# Appendix. Two-configuration SCF, the Coulson–Fischer pair and diradical character

## A.1 Premises and conventions

Two electrons move in the field of two fixed protons A and B, a distance $R$ apart. In atomic units (lengths in bohr, energies in hartree) the nonrelativistic Hamiltonian is

$$
H=h(1)+h(2)+\frac1{r_{12}}+\frac1R,\qquad h=-\tfrac12\nabla^2-\frac1{r_A}-\frac1{r_B}. \tag{A1}
$$

Orbitals are real and normalized. They are drawn from a linear space, finite or complete, that is closed under the inversion $\hat\imath$ through the bond midpoint. Integrals are written $h_{\mu\nu}=\langle\mu|h|\nu\rangle$ and

$$
(\mu\nu|\kappa\tau)=\iint \frac{\mu(\mathbf r_1)\nu(\mathbf r_1)\,\kappa(\mathbf r_2)\tau(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .
$$

Let $g$ be even and $u$ odd under inversion, and let their product not vanish identically. Parity gives $\langle g|u\rangle=0$ and, since $h$ commutes with $\hat\imath$, also $h_{gu}=0$. An unbarred orbital carries spin $\alpha$ and a barred one spin $\beta$. The normalized closed-shell determinant then factorizes as

$$
|g\bar g|=g(1)g(2)\,\Theta,\qquad \Theta=\frac{\alpha(1)\beta(2)-\beta(1)\alpha(2)}{\sqrt2},
$$

and likewise for $u$. The two-configuration function is

$$
\Psi=c_1|g\bar g|-c_2|u\bar u|=\Phi\,\Theta,\qquad \Phi=c_1\,g(1)g(2)-c_2\,u(1)u(2), \tag{A2}
$$

with real coefficients and $c_1^2+c_2^2=1$. The two-configuration self-consistent field (TCSCF) solution minimizes $\langle H\rangle$ over the coefficients and both orbitals.

The Coulson–Fischer function couples two nonorthogonal orbitals to a singlet:

$$
\Psi_{\rm CF}=\Phi_{\rm CF}\,\Theta,\qquad \Phi_{\rm CF}=\frac{a(1)b(2)+b(1)a(2)}{\sqrt{2(1+S^2)}},\qquad S=\langle a|b\rangle . \tag{A3}
$$

Each product in the numerator has unit norm and their mutual overlap is $S^2$, which fixes the denominator. We require $b=\hat\imath a$ and that the densities $a^2$ and $b^2$ differ. Then $b\ne\pm a$, and the Cauchy–Schwarz inequality gives $|S|<1$. The Coulson–Fischer solution minimizes $\langle H\rangle$ over $a$.

Both functions contain the same normalized spin factor, on which $H$ does not act, so it suffices to compare their spatial parts.

## A.2 The signs of the coefficients

With $J_{\mu\nu}=(\mu\mu|\nu\nu)$, the energies of the two determinants are

$$
E_g=2h_{gg}+J_{gg}+\frac1R,\qquad E_u=2h_{uu}+J_{uu}+\frac1R. \tag{A4}
$$

In the matrix element between them, the one-electron terms and the nuclear repulsion each carry a factor $\langle g|u\rangle=0$. The electron repulsion leaves the exchange integral $K=(gu|gu)$, so that

$$
E=c_1^2E_g+c_2^2E_u-2c_{1}c_{2}K. \tag{A5}
$$

The integral $K$ is the Coulomb self-energy of the real density $\rho=gu$. With the Fourier transform $\tilde\rho(\mathbf Q)=\int\rho\,e^{-i\mathbf Q\cdot\mathbf r}d^3r$ and the transform $4\pi/Q^2$ of the Coulomb kernel,

$$
K=\int\frac{d^3Q}{(2\pi)^3}\,\frac{4\pi}{Q^2}\,|\tilde\rho(\mathbf Q)|^2>0,
$$

where the inequality is strict because $\rho$ does not vanish identically.

The overall sign of $\Psi$ is free, so we may put $c_1=\cos\theta$ and $c_2=\sin\theta$ with $-\pi/2<\theta\le\pi/2$. Define

$$
\bar E=\tfrac12(E_g+E_u),\qquad \Delta=E_u-E_g,\qquad W=2\sqrt{(\Delta/2)^2+K^2}.
$$

The double-angle formulas turn (A5) into

$$
E=\bar E-\tfrac12\Delta\cos2\theta-K\sin2\theta .
$$

The quantity subtracted from $\bar E$ is the scalar product of the unit vector $(\cos2\theta,\sin2\theta)$ with the vector $(\Delta/2,K)$ of length $W/2$. It is largest when the two are parallel. For fixed orbitals the minimum is therefore

$$
\cos2\theta=\frac{\Delta/2}{W/2},\qquad \sin2\theta=\frac{K}{W/2},\qquad E=\bar E-\frac W2 . \tag{A6}
$$

Since $K>0$, we have $\sin2\theta>0$ and hence $0<\theta<\pi/2$. With the minus sign written in (A2), both optimal coefficients are positive. Moreover $c_1^2-c_2^2=\Delta/W$, so $c_1\ge c_2$ holds if and only if $\Delta\ge0$.

## A.3 From two configurations to the pair

For $0<\varphi<\pi/2$ form the orbitals

$$
a=\cos\varphi\;g+\sin\varphi\;u,\qquad b=\cos\varphi\;g-\sin\varphi\;u. \tag{A7}
$$

They are normalized because $g$ and $u$ are orthonormal, and inversion exchanges them because it reverses the sign of $u$. Their densities differ by $a^2-b^2=2\sin2\varphi\;gu$, which is not identically zero. They thus meet the conditions of (A3), with overlap

$$
S=\cos^2\varphi-\sin^2\varphi=\cos2\varphi . \tag{A8}
$$

Introduce the abbreviations

$$
p=\cos^2\varphi=\frac{1+S}{2},\qquad q=\sin^2\varphi=\frac{1-S}{2},\qquad p^2+q^2=\frac{1+S^2}{2}.
$$

Multiplying out one product gives

$$
a(1)b(2)=p\,g(1)g(2)-q\,u(1)u(2)+\sqrt{pq}\,\big[u(1)g(2)-g(1)u(2)\big].
$$

The product $b(1)a(2)$ follows by exchanging the electrons, which reverses the bracket and leaves the other terms unchanged. The bracket therefore cancels in the sum:

$$
a(1)b(2)+b(1)a(2)=2\big[p\,g(1)g(2)-q\,u(1)u(2)\big]. \tag{A9}
$$

After division by $\sqrt{2(1+S^2)}$ this is the function $\Phi$ of (A2), with

$$
c_1=\frac{1+S}{\sqrt{2(1+S^2)}},\qquad c_2=\frac{1-S}{\sqrt{2(1+S^2)}}. \tag{A10}
$$

The ratio of these coefficients is $c_2/c_1=q/p=(1-S)/(1+S)$. Solving for the angle and for the overlap yields

$$
\boxed{\;\tan^2\varphi=\frac{c_2}{c_1},\qquad S=\frac{c_1-c_2}{c_1+c_2}\;} \tag{A11}
$$

On $0<\varphi<\pi/2$ the function $\tan^2\varphi$ takes every positive value once. Each two-configuration function with $c_1,c_2>0$ thus determines one angle in this interval and is a Coulson–Fischer function. The positivity established in Section A.2 is what makes $\varphi$, and with it the orbitals $a$ and $b$, real.

## A.4 From the pair to two configurations

Conversely, let $a$ and $b=\hat\imath a$ satisfy the conditions of (A3). Since $\hat\imath^2=1$, their sum is even and their difference is odd. The squared norms of these combinations are $2(1\pm S)$, so

$$
g=\frac{a+b}{\sqrt{2(1+S)}},\qquad u=\frac{a-b}{\sqrt{2(1-S)}} \tag{A12}
$$

are orthonormal. Their product is proportional to $a^2-b^2$ and does not vanish identically. Solving (A12) for $a$ and $b$ returns (A7), with $\cos\varphi=\sqrt{(1+S)/2}$ and $\sin\varphi=\sqrt{(1-S)/2}$. Equations (A9) and (A10) then apply, and $|S|<1$ makes both coefficients positive.

The Coulson–Fischer functions and the two-configuration functions with $c_1,c_2>0$ are consequently the same set. By Section A.2, the optimal coefficients for any orbitals $g,u$ are positive, so restricting the TCSCF search to this set does not change its minimum. Both methods minimize the same functional over the same set. Under the premises of Section A.1 they have the same minimum energy and the same minimizing wavefunctions at each $R$.

## A.5 Variation of the overlap

The optimal overlap can also be obtained within the pair description. Taking the expectation value of (A1) with (A3) gives

$$
E=\frac{h_{aa}+h_{bb}+2S\,h_{ab}+(aa|bb)+(ab|ab)}{1+S^2}+\frac1R. \tag{A13}
$$

From (A7), $h_{aa}=h_{bb}=p\,h_{gg}+q\,h_{uu}$ and $h_{ab}=p\,h_{gg}-q\,h_{uu}$. With $1+S=2p$ and $1-S=2q$, the one-electron terms in the numerator add up to $4p^2h_{gg}+4q^2h_{uu}$.

The densities $a^2$ and $b^2$ equal $pg^2+qu^2\pm2\sqrt{pq}\,gu$, and the overlap density is $ab=pg^2-qu^2$. Hence

$$
\begin{aligned}
(aa|bb)&=p^2J_{gg}+q^2J_{uu}+2pq\,J_{gu}-4pq\,K,\\
(ab|ab)&=p^2J_{gg}+q^2J_{uu}-2pq\,J_{gu}.
\end{aligned}
$$

The integral $J_{gu}$ cancels in the sum. Using $1+S^2=2(p^2+q^2)$, $p^2-q^2=S$ and $4pq=1-S^2$, we obtain

$$
E=\frac{p^2E_g+q^2E_u-2pq\,K}{p^2+q^2}=\bar E-\frac{S\Delta+(1-S^2)K}{1+S^2}. \tag{A14}
$$

At fixed $g$ and $u$ the derivative is

$$
\frac{dE}{dS}=\frac{4KS-(1-S^2)\Delta}{(1+S^2)^2}.
$$

It tends to $-K$ at $S=-1$ and to $+K$ at $S=1$. Its numerator is at most quadratic in $S$, so it has one zero between these ends, and that zero is the minimum:

$$
S=\frac{\Delta/2}{K+W/2}. \tag{A15}
$$

This agrees with the coefficients of Section A.2, since (A11) can be written $S=\cos2\theta/(1+\sin2\theta)$, into which (A6) may be inserted.

The limit $S\to1$ has $a=b=g$ and is the single determinant $|g\bar g|$. The slope there is $K>0$, so separating $a$ from $b$ lowers the energy at every bond length.

## A.6 Natural occupations and diradical character

The spin-summed one-particle density matrix is

$$
\gamma(\mathbf r,\mathbf r')=2\int\Phi(\mathbf r,\mathbf r_2)\,\Phi(\mathbf r',\mathbf r_2)\,d^3r_2
=2c_1^2\,g(\mathbf r)g(\mathbf r')+2c_2^2\,u(\mathbf r)u(\mathbf r'),
$$

where the cross terms vanish by the orthogonality of $g$ and $u$. These two orbitals are thus natural orbitals. By (A10), their occupations are

$$
n_g=2c_1^2=\frac{(1+S)^2}{1+S^2},\qquad n_u=2c_2^2=\frac{(1-S)^2}{1+S^2},\qquad n_g+n_u=2.
$$

We define the diradical character $y$ as the smaller of the two occupations. For $c_1\ge c_2$, equivalently $S\ge0$, this is $n_u$, and expanding the square gives

$$
\boxed{\;y=n_u=2c_2^2=1-\frac{2S}{1+S^2}\;} \tag{A16}
$$

For $c_1<c_2$ the smaller occupation is $n_g$, and the last expression holds with $|S|$ in place of $S$. We take $c_1\ge c_2$ from here on.

The derivative $dy/dS=-2(1-S^2)/(1+S^2)^2$ is negative for $0\le S<1$. Thus $y$ rises monotonically from 0 to 1 as the overlap falls from 1 to 0. Since $y=2\sin^2\theta=1-\cos2\theta$, we have $\sin2\theta=\sqrt{y(2-y)}$. The inverse relation and the value at the energy minimum are then

$$
S=\frac{1-y}{1+\sqrt{y(2-y)}},\qquad y=1-\frac{\Delta/2}{\sqrt{(\Delta/2)^2+K^2}}. \tag{A17}
$$

The diradical character is therefore fixed by the ratio $\Delta/K$. It equals $1/2$ at $\Delta/K=2/\sqrt3$, where $S=2-\sqrt3$.

To identify the state with $y=1$, introduce the orthonormal orbitals $\ell_\pm=(g\pm u)/\sqrt2$ and the orthonormal two-electron functions

$$
\Phi_{\rm cov}=\frac{\ell_+(1)\ell_-(2)+\ell_-(1)\ell_+(2)}{\sqrt2},\qquad
\Phi_{\rm ion}=\frac{\ell_+(1)\ell_+(2)+\ell_-(1)\ell_-(2)}{\sqrt2}.
$$

Expansion shows that $g(1)g(2)=(\Phi_{\rm ion}+\Phi_{\rm cov})/\sqrt2$ and $u(1)u(2)=(\Phi_{\rm ion}-\Phi_{\rm cov})/\sqrt2$. Substituting these into (A2) and using (A10) gives

$$
\Phi=\frac{\Phi_{\rm cov}+S\,\Phi_{\rm ion}}{\sqrt{1+S^2}}. \tag{A18}
$$

The overlap $S$ is thus the ratio of the ionic to the covalent amplitude in these orthogonal orbitals. At $y=1$ the ionic part vanishes, leaving a singlet diradical with one electron in each of $\ell_+$ and $\ell_-$.

## A.7 Numerical illustration: H₂ along its dissociation curve

As an assumed model, let the orbital space be spanned by the two 1s functions $\chi_A=e^{-r_A}/\sqrt\pi$ and $\chi_B=e^{-r_B}/\sqrt\pi$, with the exponent fixed at 1. All numbers below belong to this model. With $s=\langle\chi_A|\chi_B\rangle$, parity determines the orbitals up to sign,

$$
g=\frac{\chi_A+\chi_B}{\sqrt{2(1+s)}},\qquad u=\frac{\chi_A-\chi_B}{\sqrt{2(1-s)}},
$$

so (A6) is the TCSCF solution in this space.

Inserting these orbitals into (A7) gives $a\propto\chi_A+\lambda\chi_B$ and $b\propto\chi_B+\lambda\chi_A$, with

$$
\lambda=\frac{1-t}{1+t},\qquad t=\tan\varphi\,\sqrt{\frac{1+s}{1-s}}=\sqrt{\frac{(1-S)(1+s)}{(1+S)(1-s)}}. \tag{A19}
$$

For $\lambda=0$ the pair orbitals are the atomic functions and $S=s$; for $\lambda=1$ both equal $g$.

The standard integrals over 1s functions, with A and B standing for $\chi_A$ and $\chi_B$, are

$$
\begin{aligned}
s&=e^{-R}\left(1+R+\tfrac13R^2\right),\\
j&=\langle A|r_B^{-1}|A\rangle=\frac1R-e^{-2R}\left(1+\frac1R\right),\\
k&=\langle A|r_A^{-1}|B\rangle=e^{-R}(1+R),\\
U&=(AA|AA)=\tfrac58,\\
C&=(AA|BB)=\frac1R-e^{-2R}\left(\frac1R+\frac{11}8+\frac{3R}4+\frac{R^2}6\right),\\
L&=(AA|AB)=e^{-R}\left(R+\frac18+\frac5{16R}\right)-e^{-3R}\left(\frac18+\frac5{16R}\right).
\end{aligned}
$$

The remaining integral $X=(AB|AB)$ is given by Sugiura's formula,

$$
X=\frac{e^{-2R}}5\left(\frac{25}8-\frac{23R}4-3R^2-\frac{R^3}3\right)
+\frac6{5R}\Big[s^2(\gamma_E+\ln R)-\bar s^2\,\mathrm E_1(4R)+2s\bar s\,\mathrm E_1(2R)\Big].
$$

Here $\bar s=e^{R}(1-R+R^2/3)$, $\gamma_E$ is Euler's constant, and $\mathrm E_1(x)=\int_x^\infty e^{-z}\,dz/z$.

Each 1s function is an eigenfunction of its own atomic Hamiltonian with eigenvalue $-1/2$, so $h_{AA}=-\tfrac12-j$ and $h_{AB}=-\tfrac12s-k$. Expanding $g$ and $u$ in the atomic functions gives

$$
h_{gg}=-\frac12-\frac{j+k}{1+s},\qquad h_{uu}=-\frac12-\frac{j-k}{1-s},
$$

$$
J_{gg}=\frac{U+C+4{L}+2{X}}{2(1+s)^2},\qquad J_{uu}=\frac{U+C-4{L}+2{X}}{2(1-s)^2},\qquad K=\frac{U-C}{2(1-s^2)}.
$$

Equations (A4) and (A6) now supply the energies and coefficients, (A11) the overlap, (A16) the diradical character and (A19) the mixing parameter. In the table, $R$ is in bohr and $\Delta$, $K$, $E_g$ and $E$ are in hartree.

| $R$ | $\Delta$ | $K$ | $E_g$ | $E$ | $c_2$ | $s$ | $S$ | $\lambda$ | $y$ |
|---|---|---|---|---|---|---|---|---|---|
| 1.4 | 1.2441 | 0.1403 | -1.0909 | -1.1066 | 0.1106 | 0.7529 | 0.7996 | 0.0589 | 0.0245 |
| 2 | 0.8062 | 0.1517 | -1.0808 | -1.1084 | 0.1790 | 0.5865 | 0.6922 | 0.0897 | 0.0641 |
| 3 | 0.4077 | 0.1737 | -0.9828 | -1.0467 | 0.3456 | 0.3485 | 0.4617 | 0.0678 | 0.2388 |
| 4 | 0.2089 | 0.1957 | -0.8954 | -1.0128 | 0.5144 | 0.1893 | 0.2501 | 0.0320 | 0.5293 |
| 6 | 0.0515 | 0.2297 | -0.7951 | -1.0005 | 0.6666 | 0.0471 | 0.0559 | 0.0044 | 0.8886 |
| 8 | 0.0113 | 0.2500 | -0.7556 | -1.0000 | 0.6991 | 0.0102 | 0.0113 | 0.0006 | 0.9774 |

At each listed distance $\Delta>0$, so $y=n_u$ applies. The mixing parameter is positive in each row, and accordingly $S$ exceeds the atomic overlap $s$. From row to row $S$ falls and $y$ rises. The model reaches $y=1/2$ at $R$ = 3.90 bohr, where $S$ = 0.268.

At $R$ = 3 bohr, direct numerical minimization of the pair energy (A13) over $\lambda$, carried out in the atomic functions, gives $\lambda$ = 0.068, $S$ = 0.462 and $E$ = -1.0467 hartree. These reproduce the TCSCF values in the third row.

As $R\to\infty$, the integrals $s$, $j$, $k$, $C$, $L$ and $X$ tend to zero. Both $E_g$ and $E_u$ then tend to $-1+U/2=-11/16$ hartree, while $K\to U/2=5/16$ hartree. It follows that $\Delta\to0$, $S\to0$, $\lambda\to0$ and $y\to1$. The pair orbitals become $\chi_A$ and $\chi_B$, and (A6) gives $E\to-1$ hartree, the energy of two separate hydrogen atoms.

The distance $R$ runs from 1.4 to 8 bohr in the figure, which shows the diradical character $y$, the pair overlap $S$ and the atomic overlap $s$ with the 1s exponent fixed at 1. As the bond stretches, $S$ falls toward zero while staying above $s$, and $y$ rises smoothly from 0.02 to 0.98. The vertical line at $R$ = 3.90 bohr marks $y=1/2$, midway between the closed shell and the singlet diradical.

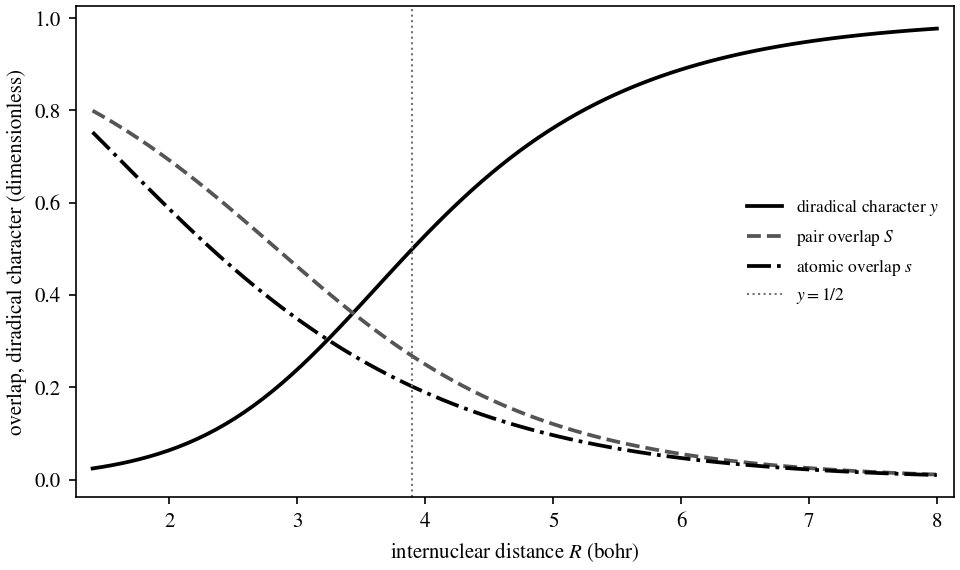

